Dear colleague,

A model melt whose enthalpy of mixing is negative at every temperature can still demix on heating, if its excess entropy is extrapolated as a constant. I take one liquid phase at fixed pressure, with molar Gibbs energy of mixing

$$G=RT[x\ln x+(1-x)\ln(1-x)]+L(T)\,x(1-x).$$

Then $H^E=(L-TL')x(1-x)$ and $S^E=-L'x(1-x)$, where $L'=dL/dT$. With $\Lambda=L/(2RT)$,

$$\frac{1}{RT}\frac{\partial^2G}{\partial x^2}=\frac{1}{x(1-x)}-4\Lambda .$$

The smallest value, $4(1-\Lambda)$, lies at $x=1/2$, so a miscibility gap exists when $\Lambda>1$.

**Two forms, two groups**

The Lupis–Elliott rule sets $S^E=H^E/\tau$ with constant $\tau>0$. Since $dH^E=T\,dS^E$ at fixed pressure and composition, $(1-T/\tau)\,dH^E/dT=0$. Hence $H^E$ is constant in $T$, and

$$L_{\rm lin}=\Omega(1-T/\tau)=a-bT,\qquad a=\Omega,\quad b=\Omega/\tau .$$

The Kaptay form is $L_{\rm exp}=h\,e^{-T/\tau}$; I set $h=\Omega$ to compare the two. The quantities $\Omega,\tau,R,T$ involve two independent dimensions, molar energy and temperature, which leaves two groups, $t=T/\tau$ and $\omega=\Omega/(2R\tau)$:

$$\Lambda_{\rm lin}=\omega\,\frac{1-t}{t},\qquad \Lambda_{\rm exp}=\omega\,\frac{e^{-t}}{t}.$$

**Small and large $t$**

For $t\ll1$ the forms differ by $L_{\rm exp}-L_{\rm lin}\simeq\Omega t^2/2$. The exponential gives

$$H^E=h(1+t)e^{-t}x(1-x),\qquad S^E=\frac{h}{\tau}e^{-t}x(1-x),$$

so $H^E/S^E=\tau+T$, which reduces to the Lupis–Elliott rule for $T\ll\tau$. Both quantities keep the sign of $h$ and vanish for $t\to\infty$: the solution becomes ideal. In the linear form $L$ changes sign at $t=1$, and $L/(RT)$ tends to $-2\omega$, not to zero.

**Positive $\Omega$: a gap that closes on heating**

Setting $\Lambda=1$ gives

$$T_c^{\rm lin}=\frac{\Omega}{2R+\Omega/\tau}=\tau\frac{\omega}{1+\omega},\qquad T_c^{\rm exp}=\tau\,W(\omega),$$

where $W$ is the principal Lambert function, defined by $We^W=\omega$.

- Small $\omega$: both give $T_c/\tau\simeq\omega-\omega^2$.
- Large $\omega$: $T_c^{\rm lin}/\tau\simeq1-1/\omega$, while $T_c^{\rm exp}/\tau\simeq\ln\omega-\ln\ln\omega$.
- Crossovers: the linear asymptotes meet at $\omega=1$, where $T_c^{\rm lin}=\tau/2$; the exponential result passes $\tau$ at $\omega=e$.

**Negative $\Omega$: the inverted gap**

Write $w=-\omega>0$. The exponential form has $\Lambda<0$ and no gap at any temperature. The linear form has $\Lambda=w(1-1/t)$, which rises towards $w$. For $w\le1$ there is no gap. For $w>1$, equivalently $b<-2R$, a gap opens above

$$T^*=\frac{a}{2R+b}=\tau\frac{w}{w-1}=\tau\left(1+\frac{1}{w-1}\right)$$

and never closes on further heating. Near threshold $T^*\simeq\tau/(w-1)$; for large $w$, $T^*\simeq\tau(1+1/w)$. The crossover is at $w=2$, where $T^*=2\tau$.

With $m=1-2x$ on the silicon-poor branch, the coexistence condition is $\operatorname{artanh}m=\Lambda m$. Just above $T^*$ this gives $m^2\simeq3(w-1)(1-T^*/T)$. For $T\to\infty$ and large $w$ the limiting composition is $x\simeq e^{-2w}$.

**Numbers for a model iron–silicon melt**

Let $x$ be the silicon fraction. I assume $\Omega=$ −150 kJ/mol and $\tau=$ 3000 K; what follows belongs to this model. The threshold $2R\tau$ is 49.9 kJ/mol, so $w=$ 3.01 and $T^*=$ 4490 K. At 5000 K the gap runs from $x=$ 0.169 to 0.831; as $T\to\infty$ its lower edge tends to 0.00251.

Suppose your data fix $L$ and its slope at $T_0=$ 1900 K, below $\tau$. Then use

$$L_{\rm tail}=L_{\rm lin}(T_0)\exp\left(-\frac{T-T_0}{\tau-T_0}\right),$$

a Kaptay form with decay temperature $\tau-T_0$. It reproduces $G^E$, $H^E$ and $S^E$ of the linear form at $T_0$.

| $T$ (K) | $L_{\rm lin}$ (kJ/mol) | $\Lambda_{\rm lin}$ | $L_{\rm tail}$ (kJ/mol) |
|---|---|---|---|
| 3500 | 25.0 | 0.430 | −12.8 |
| 5000 | 100 | 1.20 | −3.28 |
| 7000 | 200 | 1.72 | −0.533 |

The two forms agree in all three excess functions at $T_0$, yet one demixes above $T^*$ and the other does not. Those data at $T_0$ therefore cannot establish the gap; it comes from the linear continuation.

The plot below shows $\Lambda=L/(2RT)$ against temperature for $L_{\rm lin}$ and $L_{\rm tail}$, with $\Omega=$ −150 kJ/mol, $\tau=$ 3000 K and $T_0=$ 1900 K held fixed. The curves touch at $T_0$ and then separate: the linear form crosses $\Lambda=1$ at $T^*=$ 4490 K and keeps rising, while the exponential tail stays negative and approaches zero.

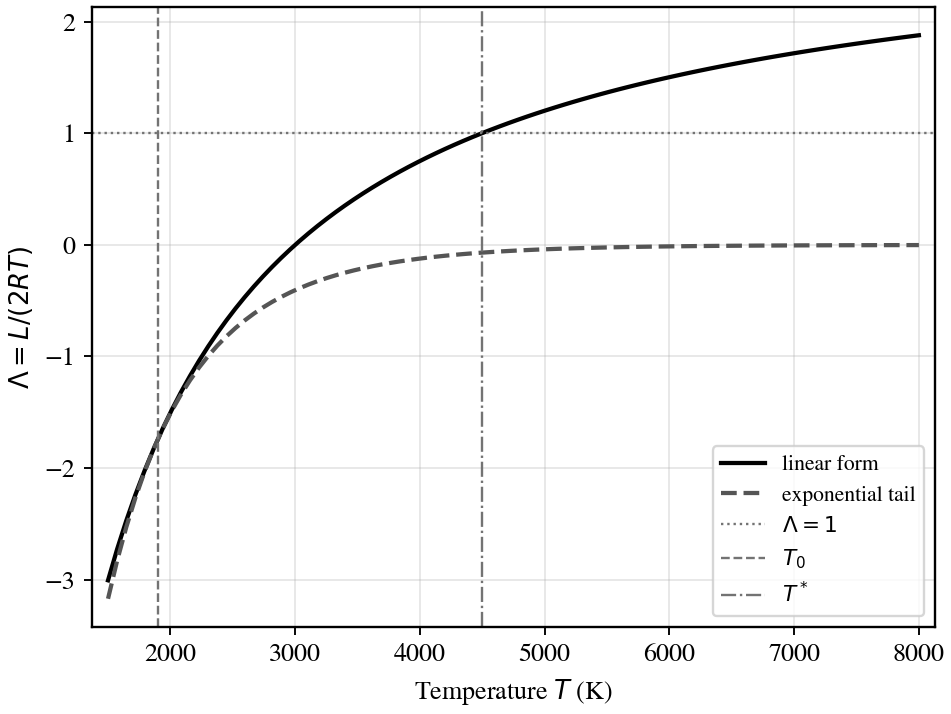

